\section*{Response of resonant transmission through an oxygen-vacancy state}

\textbf{Model.} A TiO$_2$ interlayer separates a metal (L) from a semiconductor (R). One vacancy level at $E_0$ couples to both.
\begin{itemize}
\item Electrons are noninteracting and cross coherently, through this level alone.
\item $\Gamma_L,\Gamma_R$ are full widths in energy, independent of energy and bias; $\Gamma=\Gamma_L+\Gamma_R$.
\item Temperature is zero. The bias opens a window of width $W$, centred on $E_0$.
\item Currents are magnitudes per spin.
\end{itemize}

\textbf{Result.} The level's Green function $1/(E-E_0+i\Gamma/2)$ gives
\begin{equation}
T(E)=\frac{\Gamma_L\Gamma_R}{(E-E_0)^2+(\Gamma/2)^2},\qquad
T_0=T(E_0)=\frac{4\Gamma_L\Gamma_R}{\Gamma^2}.
\end{equation}
Since $\int_{-\infty}^{\infty}dx/(x^2+b^2)=\pi/b$ for $b>0$, setting $b=\Gamma/2$ gives
\begin{equation}
A=\int_{-\infty}^{\infty}T\,dE=\frac{2\pi\Gamma_L\Gamma_R}{\Gamma},\qquad
\frac{1}{A}=\frac{1}{2\pi}\left(\frac{1}{\Gamma_L}+\frac{1}{\Gamma_R}\right).
\end{equation}
The reciprocals add, so the smaller width supplies the larger term. For $\Gamma_R/\Gamma_L\to0$, $A/(2\pi\Gamma_R)\to1$.

If the level sits a distance $\delta$ from the window centre, the Landauer current is
\begin{equation}
I=\frac{e}{h}\,\frac{2\Gamma_L\Gamma_R}{\Gamma}
\left[\arctan\frac{W+2\delta}{\Gamma}+\arctan\frac{W-2\delta}{\Gamma}\right].
\end{equation}
For $W\to\infty$ at fixed $\delta$, $\Gamma_L$ and $\Gamma_R$, $I\to eA/h$.

\textbf{Question.} Assumed widths are $\Gamma_L=2$ meV and $\Gamma_R=0.1$ meV; $W=400$ meV. How do $A$, $I$ and $T_0$ respond if, one at a time,
\begin{itemize}
\item[(a)] $\Gamma_R$ doubles;
\item[(b)] $\Gamma_L$ doubles;
\item[(c)] the vacancy moves one rutile period $c=2.95889$ \AA{} (compiled value, Burdett 1987) towards the semiconductor;
\item[(d)] $E_0$ shifts by $\delta=100$ meV?
\end{itemize}
For (c), assume that the $c$ axis is normal to the layer, $E_0$ stays fixed, and the amplitude decays with $\kappa=1$ nm$^{-1}$ on both sides. Widths scale as amplitude squared, so with $q=2\kappa c$, $\Gamma_L\to\Gamma_Le^{-q}$ and $\Gamma_R\to\Gamma_Re^{q}$.

\textbf{Reasoning.}
\begin{itemize}
\item[(a)] The term $1/\Gamma_R$ carries the share $\Gamma_L/\Gamma=0.952$ of $1/A$. Halving it nearly doubles $A$.
\item[(b)] The term $1/\Gamma_L$ carries the share $0.0476$. Halving it raises $A$ by a few percent.
\item[(c)] The product $\Gamma_L\Gamma_R$ is unchanged. The metal width remains the larger after the move, so the sum $\Gamma$ falls and $A$ rises. The gain factor stays below $e^{q}=1.81$, because $\Gamma_R$ grows by that factor while $\Gamma_L$ shrinks.
\item[(d)] $A$ and $T_0$ do not contain $E_0$. The window loses a strip near the level and gains an equally wide one farther away, so $I$ falls. The loss is below $(e/h)\,\delta\,T(E_0+W/2-\delta)$, or $0.34$\% of $I$.
\end{itemize}
With $r=\Gamma_R/\Gamma_L$, $T_0=4r/(1+r)^2$ increases for $r<1$. Thus $T_0$ rises in (a) and (c) but falls in (b): the line broadens, and its area grows while its peak drops.

Increasing the weaker coupling raises the area $A$ far more than increasing the stronger one by the same factor $s$. The figure shows $A$ relative to its initial value when either width is multiplied by $s$ and the other is held at its initial value, $\Gamma_L=2$ meV or $\Gamma_R=0.1$ meV. The vertical line marks the doublings in (a) and (b).

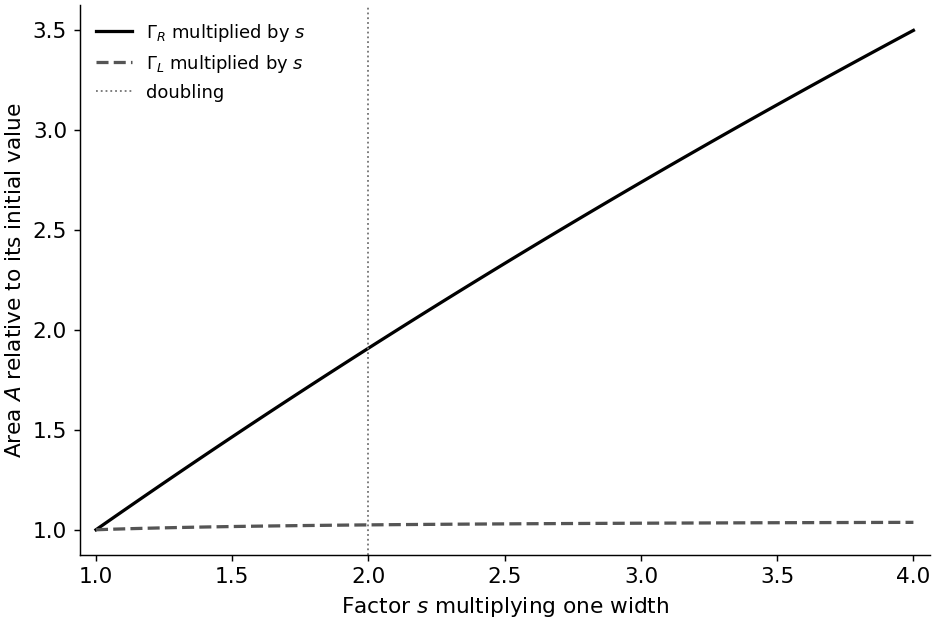

\textbf{Calculation.} Initially $A=0.598$ meV, $T_0=0.181$ and $I=23.1$ nA. Ratios of new to initial values:

\begin{center}
\begin{tabular}{lccc}
Change & $A'/A$ & $I'/I$ & $T_0'/T_0$\\ \hline
(a) $\Gamma_R$ doubled & 1.9091 & 1.9088 & 1.8223\\
(b) $\Gamma_L$ doubled & 1.0244 & 1.0211 & 0.5247\\
(c) vacancy moved & 1.6312 & 1.6333 & 2.6608\\
(d) level shifted & 1 & 0.9989 & 1
\end{tabular}
\end{center}

The signs agree with the reasoning. In this model, doubling the weaker coupling raises the current by $90.9$\%, and doubling the stronger one by $2.11$\%.